# Cubic and quartic force constants from displaced forces

**Conventions.** The energy $E$ is a smooth function of the Cartesian displacements $q_i$ from a reference geometry. Force constants are derivatives at $q=0$:

$$\Phi_{ijk}=\frac{\partial^3E}{\partial q_i\,\partial q_j\,\partial q_k},\qquad \Phi_{ijkl}=\frac{\partial^4E}{\partial q_i\,\partial q_j\,\partial q_k\,\partial q_l},\qquad F_k=-\frac{\partial E}{\partial q_k}.$$

They are symmetric in their indices. The step $u>0$ is the same for every displaced coordinate. In $F_k(+-)$ the signs give the displacements $+u$ of the first and $-u$ of the second displaced coordinate; all other coordinates stay at zero. Subscripts on $\partial$ name the coordinate of a derivative.

## Problem 1. One central difference

Define the operator

$$D_if(q)=\frac{f(q+u\,e_i)-f(q-u\,e_i)}{2u},$$

where $e_i$ is the unit vector along $q_i$. Find its leading error as an approximation to $\partial_if$.

**Solution.** By the fundamental theorem of calculus,

$$D_if(q)=\frac12\int_{-1}^{1}\partial_if(q+tu\,e_i)\,dt .$$

Expand the integrand in powers of $tu$. Odd powers integrate to zero, and $\frac12\int_{-1}^1t^2\,dt=\frac13$. Hence

$$D_if=\partial_if+\frac{u^2}{6}\,\partial_i^3f+O(u^4).$$

The integral is smooth in $q$, so the expansion may be differentiated term by term, and a second operator $D_j$ may be applied to it.

## Problem 2. The cubic formula

Express $\Phi_{ijk}$ through forces at four displaced geometries, and give the leading bias.

**Solution.** From the definitions, $\Phi_{ijk}=-\partial_i\partial_jF_k$ at $q=0$. Replace both derivatives by central differences. Writing out $-D_iD_jF_k$ gives the estimator

$$\boxed{\;\hat\Phi_{ijk}=-\frac{F_k(++)-F_k(+-)-F_k(-+)+F_k(--)}{4u^2}\;}$$

Multiplying the two expansions of Problem 1 gives

$$D_iD_jF_k=\partial_i\partial_jF_k+\frac{u^2}{6}\left(\partial_i^3\partial_j+\partial_i\partial_j^3\right)F_k+O(u^4).$$

Since $-F_k=\partial_kE$,

$$\hat\Phi_{ijk}=\Phi_{ijk}+Bu^2+O(u^4),\qquad B=\frac16\left(\partial_i^3\partial_j\partial_k+\partial_i\partial_j^3\partial_k\right)E\Big|_{q=0}.$$

A constant force cancels from the signed sum, so the reference geometry need not be an equilibrium.

## Problem 3. The quartic formula

Extend the construction to $\Phi_{ijkl}$.

**Solution.** Now $\Phi_{ijkl}=-\partial_i\partial_j\partial_kF_l$. Three central differences give eight geometries, labelled by signs $s_1,s_2,s_3=\pm1$:

$$\boxed{\;\hat\Phi_{ijkl}=-\frac{1}{8u^3}\sum_{s_1,s_2,s_3}s_1s_2s_3\,F_l(s_1u,\,s_2u,\,s_3u)\;}$$

The arguments are the displacements of $q_i,q_j,q_k$. Each of the three operators contributes one correction of order $u^2$:

$$\hat\Phi_{ijkl}=\Phi_{ijkl}+Cu^2+O(u^4),$$

$$C=\frac16\left(\partial_i^3\partial_j\partial_k\partial_l+\partial_i\partial_j^3\partial_k\partial_l+\partial_i\partial_j\partial_k^3\partial_l\right)E\Big|_{q=0}.$$

## Problem 4. Propagation of force noise

Each evaluated force component carries an independent error of mean zero and standard deviation $\sigma$. Find the standard deviation of both estimators

(a) for distinct displaced coordinates;

(b) for coinciding displaced coordinates, when each distinct geometry is evaluated once.

**Solution.** A sum $\sum_nw_nF^{(n)}$ of independently evaluated forces has variance $\sigma^2\sum_nw_n^2$.

(a) The cubic formula has four weights of magnitude $1/(4u^2)$, the quartic one eight of magnitude $1/(8u^3)$. Therefore

$$\boxed{\;\sigma_3=\frac{\sigma}{2u^2},\qquad \sigma_4=\frac{\sigma}{\sqrt8\,u^3}\;}$$

The force index may equal one of the displaced indices; this does not change the count of geometries.

(b) Displacements along the same coordinate add. For $i=j$ the cubic formula becomes

$$\hat\Phi_{iik}=-\frac{F_k(2u)-2F_k(0)+F_k(-2u)}{4u^2}.$$

The squared integer weights sum to $1+4+1=6$, so the noise is $\sqrt6\,\sigma/(4u^2)$. For $i=j=k$ the quartic formula has the forces at $3u,u,-u,-3u$ with weights $1,-3,3,-1$. Their squares sum to 20, so the noise is $\sqrt{20}\,\sigma/(8u^3)$. Both values exceed those of part (a) at equal $u$ and $\sigma$.

## Problem 5. The best step

For distinct displaced coordinates and nonzero $B$ and $C$, keep the leading bias and minimise the root-mean-square (rms) error over $u$.

**Solution.** The noise has mean zero, so the mean-square error is the squared bias plus the variance.

*Cubic case.* Minimise

$$M_3(u)=B^2u^4+\frac{\sigma^2}{4u^4}.$$

Setting $M_3'(u)=4B^2u^3-\sigma^2/u^5=0$ gives

$$\boxed{\;u_3=\left(\frac{\sigma}{2|B|}\right)^{1/4}\;}$$

This is the one positive stationary point, and $M_3$ diverges at both ends of the range, so it is the minimum. There the noise equals the magnitude of the bias, and the rms error is $\sqrt{|B|\sigma}$.

*Quartic case.* Minimise

$$M_4(u)=C^2u^4+\frac{\sigma^2}{8u^6}.$$

Setting $M_4'(u)=4C^2u^3-3\sigma^2/(4u^7)=0$ gives $u^{10}=3\sigma^2/(16C^2)$, or

$$\boxed{\;u_4=\left(\frac{\sqrt3\,\sigma}{4|C|}\right)^{1/5}\;}$$

The same argument shows that this is the minimum. The variance is there $2/3$ of the squared bias, so the rms error is $\sqrt{5/3}\,|C|u_4^2$.

Thus $u_3\propto\sigma^{1/4}$ and $u_4\propto\sigma^{1/5}$ at fixed $B$ and $C$. Equating bias and noise in the quartic case, instead of minimising $M_4$, changes the prefactor but not the exponent. The smallest rms errors scale as $\sigma^{1/2}$ and $\sigma^{2/5}$.

## Problem 6. Bending–stretch coupling in a CO₂ model

A CO₂ molecule of a process gas is modelled as a linear O–C–O chain with equilibrium bond length $d$. Carbon moves by $x$ perpendicular to the axis. The two oxygen atoms move outward along the axis by $z_1$ and $z_2$. All other Cartesian displacements are zero. With $R_a=d+z_a$ and $r_a=\sqrt{R_a^2+x^2}$, the model energy is

$$E=\frac k2\left[(r_1-d)^2+(r_2-d)^2\right]+\frac\kappa2\theta^2,\qquad \theta=\arctan\frac{x}{R_1}+\arctan\frac{x}{R_2}.$$

Here $\theta$ is the deviation of the bond angle from $\pi$. Find $\Phi_{xz_1x}$, $\Phi_{xz_1z_2x}$ and the bias coefficients $B$ and $C$.

**Solution.** Let $s_a=1/R_a$. The expansions needed are

$$r_a=R_a+\frac{x^2s_a}{2}-\frac{x^4s_a^3}{8}+\dots,\qquad \theta=x(s_1+s_2)-\frac{x^3}{3}(s_1^3+s_2^3)+\dots$$

They give $E=E|_{x=0}+\frac{1}{2!}Ax^2+\frac1{4!}Qx^4+O(x^6)$ with

$$A=k(2-ds_1-ds_2)+\kappa(s_1+s_2)^2,$$

$$Q=\left[3kd-8\kappa(s_1+s_2)\right](s_1^3+s_2^3).$$

$A$ is the stiffness against the transverse motion of carbon at fixed oxygen positions. Its derivatives at $z_1=z_2=0$ are the couplings:

$$\Phi_{xz_1x}=\partial_{z_1}A=\frac kd-\frac{4\kappa}{d^3},\qquad \Phi_{xz_1z_2x}=\partial_{z_1}\partial_{z_2}A=\frac{2\kappa}{d^4}.$$

The constant $k$ drops out of the quartic coupling because each stretching term depends on one $z_a$.

For the cubic bias, Problem 2 with $i=x$, $j=z_1$, $k=x$ requires

$$\partial_{z_1}Q=-\frac{9k}{d^3}+\frac{64\kappa}{d^5},\qquad \partial_{z_1}^3A=\frac{6k}{d^3}-\frac{36\kappa}{d^5}.$$

One sixth of their sum is

$$B=-\frac{k}{2d^3}+\frac{14\kappa}{3d^5}.$$

For the quartic bias, Problem 3 requires $\partial_{z_1}\partial_{z_2}Q=-48\kappa/d^6$ and $\partial_{z_1}^3\partial_{z_2}A=\partial_{z_1}\partial_{z_2}^3A=12\kappa/d^6$. Hence

$$C=\frac16\,(-48+12+12)\,\frac{\kappa}{d^6}=-\frac{4\kappa}{d^6}.$$

## Problem 7. Steps and errors for the CO₂ model

Take the assumed parameters $d=$ 1.2 Å, $k=$ 100 eV/Å² and $\kappa=$ 5 eV (angles in radians), and an assumed force noise $\sigma=$ 1 meV/Å. Find the best steps, apply both formulas to the model forces, and compare with a common step of 0.01 Å.

**Solution.** The force on carbon along $x$ is

$$F_x=-kx\sum_{a=1}^2\left(1-\frac d{r_a}\right)-\kappa\theta\sum_{a=1}^2\frac{R_a}{r_a^2}.$$

For the cubic constant, displace $x$ and $z_1$ and read $F_x$. For the quartic constant, displace $x$, $z_1$ and $z_2$ and again read $F_x$. The displaced coordinates are distinct, so the noise of Problem 4(a) applies when all four or eight geometries are evaluated separately.

In the table, the row "formula without noise" inserts the full $F_x$ into the boxed estimators at the best step. Cubic constants are in eV/Å³ and quartic constants in eV/Å⁴.

| Quantity | Cubic, $xz_1x$ | Quartic, $xz_1z_2x$ |
|---|---|---|
| Analytic force constant | 71.8 | 4.82 |
| Bias coefficient $B$ (eV/Å⁵) or $C$ (eV/Å⁶) | −19.6 | −6.70 |
| Best step (Å) | 0.0711 | 0.145 |
| Formula without noise | 71.66 | 4.676 |
| Leading bias | −0.0989 | −0.141 |
| Noise at best step | 0.0989 | 0.115 |
| Rms error at best step | 0.140 | 0.182 |

The rms errors are 0.195 % of the cubic and 3.78 % of the quartic constant. The difference between the noise-free formula and the analytic constant agrees with the leading bias to within a tenth in both cases.

At the common step of 0.01 Å the noise is 5.00 eV/Å³ for the cubic constant, which is still below the constant itself. For the quartic constant it is 354 eV/Å⁴, which exceeds the constant by a factor of 73.3. With this noise level, the quartic coupling of the model cannot be resolved from one set of eight forces at that step, whereas the larger step $u_4$ resolves it.

The plot below shows the rms error from leading bias and noise, relative to each analytic force constant, against the step $u$ for $d=$ 1.2 Å, $k=$ 100 eV/Å², $\kappa=$ 5 eV and $\sigma=$ 1 meV/Å. Each curve has its minimum at its own best step, and towards smaller steps the quartic error rises more steeply than the cubic one. At the common step the quartic curve lies far above the line where the error equals the constant, while the cubic curve lies below it.

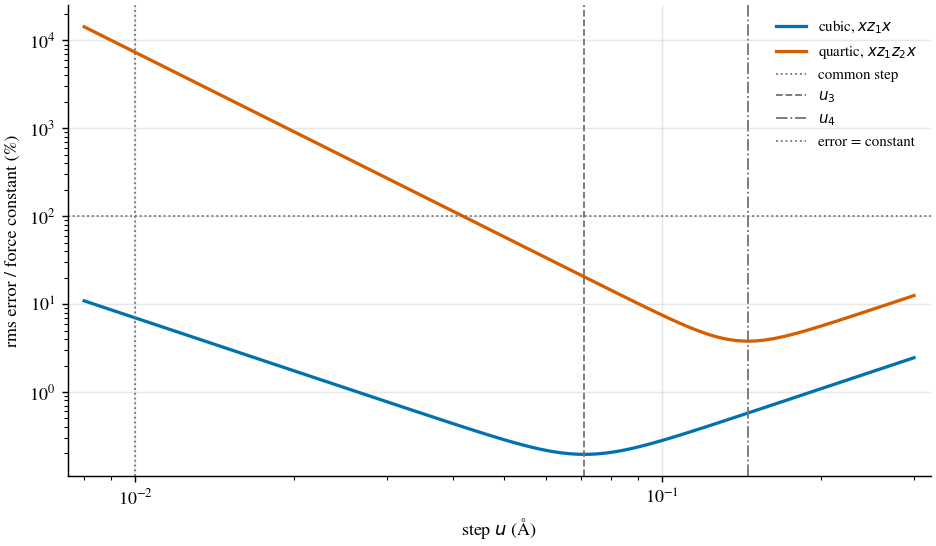

The positive cubic constant means that lengthening one bond raises the transverse stiffness $A$ to first order. The positive quartic constant means that the stiffness also contains a positive term proportional to $z_1z_2$. These signs and magnitudes are results of the assumed model.